# Choosing a growth law for voids in a thin oxide

A process simulator must track isolated round voids in a 1 nm oxide on Si(001), heated in vacuum at 1000 K, from a radius of 10 nm to 1000 nm. The growth law should be algebraic, and its speed must stay within 1% of a full adatom model over the whole range.

In that model, silicon adatoms appear on the bare floor of the void at a rate $G$ per area, diffuse with diffusivity $D$, and are lost to the floor after a mean time $\tau$. Those that reach the rim remove oxide as SiO gas, with a first-order coefficient $\kappa$. Three simpler laws are available:

- **exponential**, $R/T$: the rim catches every adatom;
- **linear**, a constant speed $v$: the rim takes too few to disturb the floor;
- **crossover**, $vR/(R+R_*)$, with $R_*=2\kappa\tau=vT$.

The diffusion length is $\lambda=\sqrt{D\tau}$. The coefficients are round illustrative values, so the 1% concerns the choice of law, not agreement with a particular wafer.

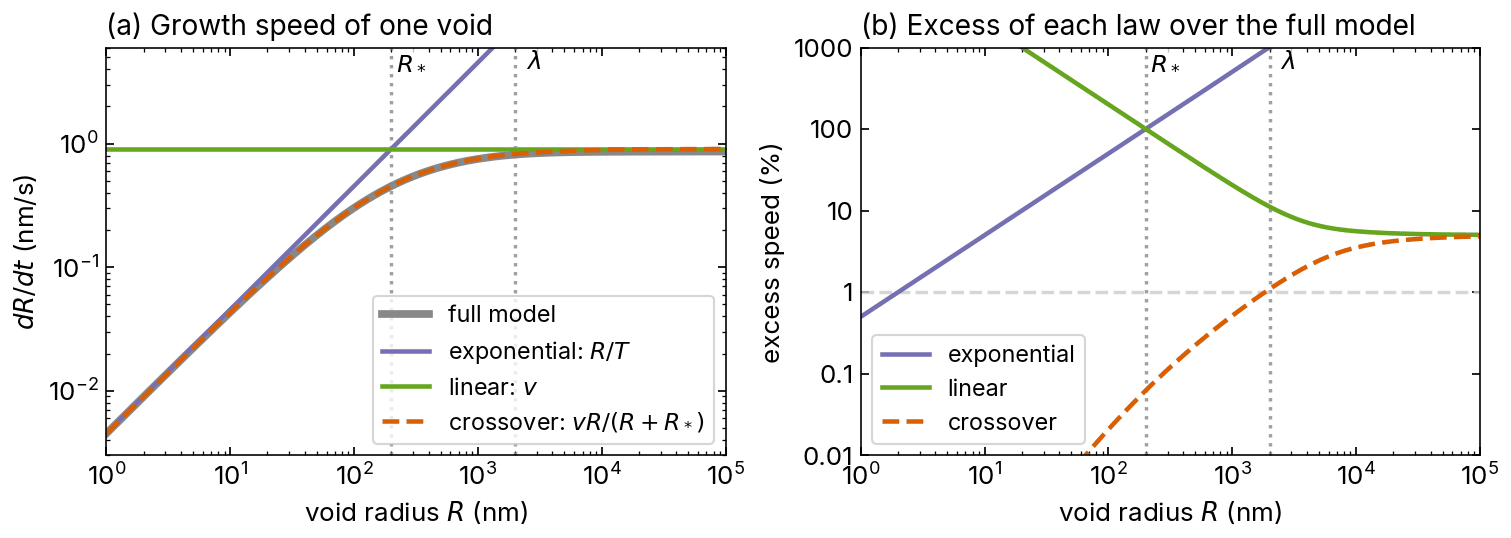

## Selection

Use panel (b), with the pale dashed line as the specification. A law qualifies only where its curve lies below that line.

The exponential leaves the permitted region at a radius smaller than any void in the task. The linear law never enters it: the green curve levels off above the line, however large the void becomes. Switching from one to the other therefore cannot meet the specification at any radius in the range. The best place to switch is $R_*$, where the two curves cross, because the lower of the two is then used at every radius. Even so, the speed at the switch is about twice the true one.

The damage to a time schedule is large. With $T=220.5$ s and $v=0.907$ nm/s, exponential growth from 10 to 200 nm followed by linear growth to 1000 nm takes

$$220.5\ln 20+\frac{800}{0.907}\simeq1543\ \text{s}.$$

The crossover law gives

$$\frac{990+200\ln 100}{0.907}\simeq2107\ \text{s}.$$

The patched schedule is 27% too short.

**Choice: the crossover law.** At 1000 nm its excess is about 0.5%, half the allowance. Follow the orange curve on to the specification line: the radius where they meet gives a size margin of slightly less than two.

## What the margin protects against

For $R$ well below $\lambda$, the relative excess of the crossover law is approximately

$$\frac{R_*}{R+R_*}\,\frac{R^2}{8\lambda^2}.$$

At the upper size limit this is $(200/1200)(1/32)=0.52\%$, in agreement with the curve. The formula also shows which coefficients can use up the margin.

**Diffusivity is the critical one.** The crossover law does not contain $D$ at fixed $\tau$, yet $D$ decides how far the law can be trusted. Halving $D$ halves $\lambda^2$ and leaves $R_*$ unchanged, so the excess at 1000 nm doubles to about 1.0%. The margin in $D$ is a factor of two, with nothing left over.

**The rim coefficient is less critical.** Doubling $\kappa$ doubles $R_*$, but the first factor rises only from 0.17 to 0.29. The excess becomes 0.9%, still inside the specification.

**A shorter loss time is harmless.** It reduces $\lambda$, but it reduces $R_*$ as well. In the full model, the excess at fixed $\kappa$ and $D$ cannot exceed $\kappa R/4D$, whatever $\tau$ is. For $\kappa=1000$ nm/s, $D=4\times10^7$ nm²/s and $R=1000$ nm, this ceiling is 0.6%. A short diffusion length alone is therefore no reason to reject the law.

## If the size range is extended

The level reached by the green curve at far right is $\kappa\lambda/D$: the supply resistance of a very wide void, relative to the resistance of the rim reaction. The orange curve approaches the same level because $R_*/R$ has become negligible there, while the finite diffusion length has not.

This suggests a second algebraic law for very wide voids, the constant speed $v/(1+\kappa\lambda/D)$. It comes within 1% of the full model once the green curve has fallen to about 6%, near 6500 nm. Between the end of the crossover law's range and that radius, neither formula meets the specification, and the full model is needed.

## Conditions on the process

Two effects outside the rate law can easily exceed its 0.5% error.

**Temperature:** with a rough activation energy of 3.5 eV for $G$, and the other coefficients held fixed, the speed changes by 1% for a change of only 0.25 K. A temperature offset of 1 K already outweighs the entire model allowance.

**Neighbouring voids:** for randomly placed voids of equal radius and density $n$, the overlapped fraction of a rim is $1-e^{-n\pi R^2}$. Keeping it below 1% at 1000 nm requires $n$ below about $3\times10^5$ cm⁻². At $10^7$ cm⁻² the fraction is 27%, and an isolated-void law is the wrong tool, however accurately it is evaluated.

For sparse voids up to 1000 nm, then, use $vR/(R+R_*)$ and spend the remaining effort on temperature control.